WEAK LOCALISATION IN A NARROW METAL LINE

Two partial waves that run round the same closed path in opposite directions return in phase. Their interference raises the resistance of a disordered line. Five problems turn this statement into a formula and then into ohms. At each "Stop and predict", cover the lines below and commit to an answer.

PREMISES AND CONVENTIONS

The line has length L along x, width w, thickness t ≤ w and cross-section A = wt. Here e > 0 is the elementary charge and h = 2πħ. The electrons have Fermi velocity v, Fermi wavenumber k_F, elastic scattering time τ, mean free path l = vτ and diffusion constant D = v²τ/3. The density of states per spin, volume and energy is ν.

Phase memory decays at the rate 1/τφ, and the phase length is Lφ = √(Dτφ). The premises are k_F l ≫ 1, l < t, w ≪ Lφ, no magnetic field, no magnetic impurities and no spin-orbit scattering. Corrections from electron–electron interaction and from superconducting fluctuations are left out of the model. The condition Lφ ≪ L enters in Problem 3.

PROBLEM 1. How strong is the interference?

The disorder potential V has the correlator ⟨V(r)V(r′)⟩ = u δ(r − r′), so the golden rule gives 1/τ = 2πνu/ħ. For both spins together, in a volume Ω, the Kubo formula gives

σ₀ = (e²ħ/π)(1/Ω) Σ_k v_x(k)² |G_k|², with |G_k|² = 1/(ξ² + a²) and a = ħ/(2τ),

where ξ is the energy measured from the Fermi level. The paths run in opposite directions add

δσ = (e²ħ/π)(1/Ω²) Σ_k Σ_Q v_x(k) v_x(Q − k) |G_k|² |G_{Q−k}|² Γ(Q).

Find Γ(Q) for small Q, and then δσ.

Solution

Between two scattering events the pair of waves acquires a factor s(Q). Averaging over the flight time and over all directions gives

s(Q) = ⟨1/(1 + iτ Q·v)⟩ = arctan(Ql)/(Ql) = 1 − (Ql)²/3 + … = 1 − τDQ² + …

Phase loss during the flight subtracts a further τ/τφ to first order. Repeated scattering forms a geometric series, whose leading part for s near 1 is

Γ(Q) = u/(1 − s) = u / [τ(DQ² + 1/τφ)].

Stop and predict: which sign will δσ have?

For small Q the second velocity is v_x(Q − k) ≈ −v_x(k). The product of velocities is therefore negative, and the conductivity falls.

Three factors remain:

• The average of v_x² over directions is v²/3 = D/τ.
• The energy integral is ∫dξ/(ξ² + a²)² = π/(2a³) = 4πτ³/ħ³.
• The golden rule gives u = ħ/(2πντ).

Multiplying them,

δσ = −(e²ħ/π) · ν · (D/τ) · (4πτ³/ħ³) · (1/Ω) Σ_Q Γ(Q)
= −(2e²D/πħ) · (1/Ω) Σ_Q 1/(DQ² + 1/τφ).

The density of states has cancelled. The same steps applied to σ₀ use ∫dξ/(ξ² + a²) = 2πτ/ħ and give σ₀ = 2e²νD. This is the Einstein relation for two spins, which confirms the normalisation.

PROBLEM 2. What does a narrow cross-section do?

The side walls reflect the electrons. Carry out the sum over Q for a line without ends, and find the part that depends on Lφ.

Solution

Reflecting walls allow the transverse values κ² = (mπ/w)² + (nπ/t)², with m, n = 0, 1, 2, … The wavenumber q along the line is continuous.

Stop and predict: which transverse mode carries the dependence on Lφ?

Take the uniform mode first, with κ = 0. Since 1/τφ = D/Lφ²,

(1/A) ∫ (dq/2π) 1/(Dq² + D/Lφ²) = Lφ/(2DA).

For any other mode, Lφ on the right is replaced by

1/√(κ² + 1/Lφ²) = 1/κ − 1/(2κ³Lφ²) + …

The first term does not contain Lφ. Summed up to κ of about 1/l, where the diffusive form ends, it is a constant that is absorbed into σ₀. The second term, divided by the Lφ of the uniform mode, is at most w³/(2π³Lφ³) for each mode, and the sum of κ⁻³ over m and n converges. For w ≪ Lφ the uniform mode therefore carries the dependence on Lφ, and

δσ = −(2e²D/πħ) · Lφ/(2DA) = −(e²/πħ) Lφ/A = −(2e²/h) Lφ/A.

The diffusion constant now appears through Lφ alone.

PROBLEM 3. What do the contacts do?

The line ends at x = 0 and x = L in wide contacts. A wave that enters a contact does not return. Find the change δG of the conductance for any ratio s = L/Lφ (from here on s denotes this ratio), and then its form for a long line.

Solution

The sum over Q is now replaced by C(x, x), where C(x, x′) obeys

−D ∂²C/∂x² + (D/Lφ²) C = δ(x − x′)/A, with C = 0 at both contacts.

On each side of x′ the solution is a hyperbolic sine that vanishes at the nearer contact. The jump of the slope at x′ fixes the amplitude. At x = x′,

C(x, x) = (Lφ/DA) · sinh(x/Lφ) sinh((L − x)/Lφ) / sinh(L/Lφ).

Stop and predict: where along the line is the correction smallest?

It vanishes at the contacts, because closed paths that start there are lost. Slices of the line add in series. To first order in δσ,

δR = −∫dx δσ(x)/(Aσ₀²), and with R₀ = L/(σ₀A), δG = −δR/R₀² = (A/L²) ∫dx δσ(x).

The integral needed, with z = x/Lφ running from 0 to s, is

∫ sinh z sinh(s − z) dz = (s cosh s − sinh s)/2.

Inserting δσ(x) = −(2e²D/πħ) C(x, x) gives

δG = −(2e²/h) (Lφ/L) [coth(L/Lφ) − Lφ/L].

Now take the two limits.

• Long line, Lφ ≪ L: the bracket tends to 1, and δG = −(2e²/h) Lφ/L. The leading effect of the contacts is to reduce the magnitude by the fraction Lφ/L.
• Lφ → ∞ at fixed L: since coth s = 1/s + s/3 − …, the correction stays finite and tends to −(1/3)(2e²/h). The contacts now limit the size of the closed paths.

The two limits of δG are compared here with the full result: the magnitude of δG in units of 2e²/h is plotted against L/Lφ, and no other parameter enters. The full curve leaves the constant 1/3 and joins the long-line form Lφ/L as the line becomes longer. It stays below both, and the two limiting lines cross at L = 3Lφ.

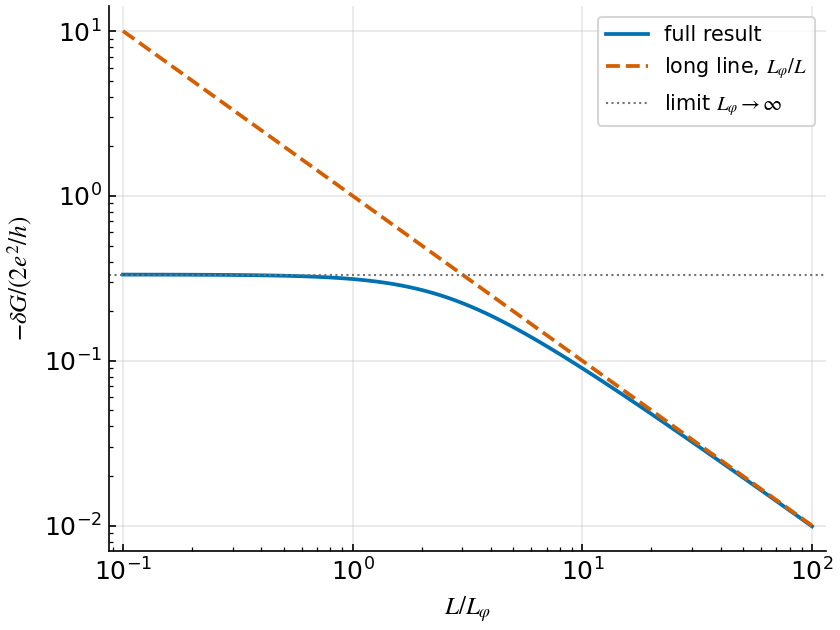

PROBLEM 4. From conductance to resistance

Let R₀ be the resistance without the correction and let Lφ ≪ L. Find the relative change of the resistance to first order.

Solution

Define X = −δG · R₀ = (2e²/h) R₀ Lφ/L. The corrected resistance is

R = 1/(1/R₀ + δG) = R₀/(1 − X),

so (R − R₀)/R₀ = X/(1 − X) = X + X² + … Since δG itself was found to first order, the consistent result is

ΔR/R₀ = (2e²/h) R₀ Lφ/L.

Stop and predict: the line is made twice as long, with the same metal and cross-section. What happens to ΔR/R₀?

Write R₀ = ρL/A with the resistivity ρ = 1/σ₀. The length cancels:

ΔR/R₀ = (2e²/h) ρLφ/A.

The relative change stays the same, while ΔR doubles. The quantity ρLφ/A is the resistance of a piece of line one phase length long. The relative correction is this resistance measured in units of h/(2e²). A smaller cross-section at fixed ρ and Lφ therefore makes the relative correction larger.

PROBLEM 5. An aluminium line at 4 K

An aluminium line is held in its normal state at 4 K, above its superconducting transition. Its phase length at this temperature is given as Lφ = 500 nm. The model line has an assumed length L = 20000 nm, an assumed width w = 40 nm, an assumed thickness t = 25 nm and an assumed resistivity ρ = 5 × 10⁻⁸ Ω m without the correction. All premises stated at the start are taken to hold. Find δG, ΔR/R₀ and ΔR, and the effect of the contacts.

Solution

First check the geometry. The ratio w/Lφ is 0.0800, and Lφ/L is 0.0250. The line is narrow and long on the scale of the phase length, so the result of Problem 4 applies.

The resistance without the correction is

R₀ = ρL/(wt) = 1000 Ω.

Stop and predict: will the resistance rise by more or by less than one per cent? Compare the resistance of one phase length with h/(2e²).

One phase length has the resistance ρLφ/A = 25 Ω, while h/(2e²) = 1.29 × 10⁴ Ω. Their ratio is the relative correction:

ΔR/R₀ = 0.194 %.

The rise is below one per cent. In absolute terms,

δG = −(2e²/h) Lφ/L = −1.94 × 10⁻⁶ S,
ΔR = R₀ · (ΔR/R₀) = 1.94 Ω.

The contacts multiply this by the bracket of Problem 3, coth(L/Lφ) − Lφ/L = 0.975. With them included, the rise is 1.89 Ω.

These values belong to the model line, because they rest on its assumed dimensions and resistivity. The general result for w ≪ Lφ ≪ L, under the stated premises, is

δG = −(2e²/h) Lφ/L and ΔR/R₀ = (2e²/h) R₀ Lφ/L.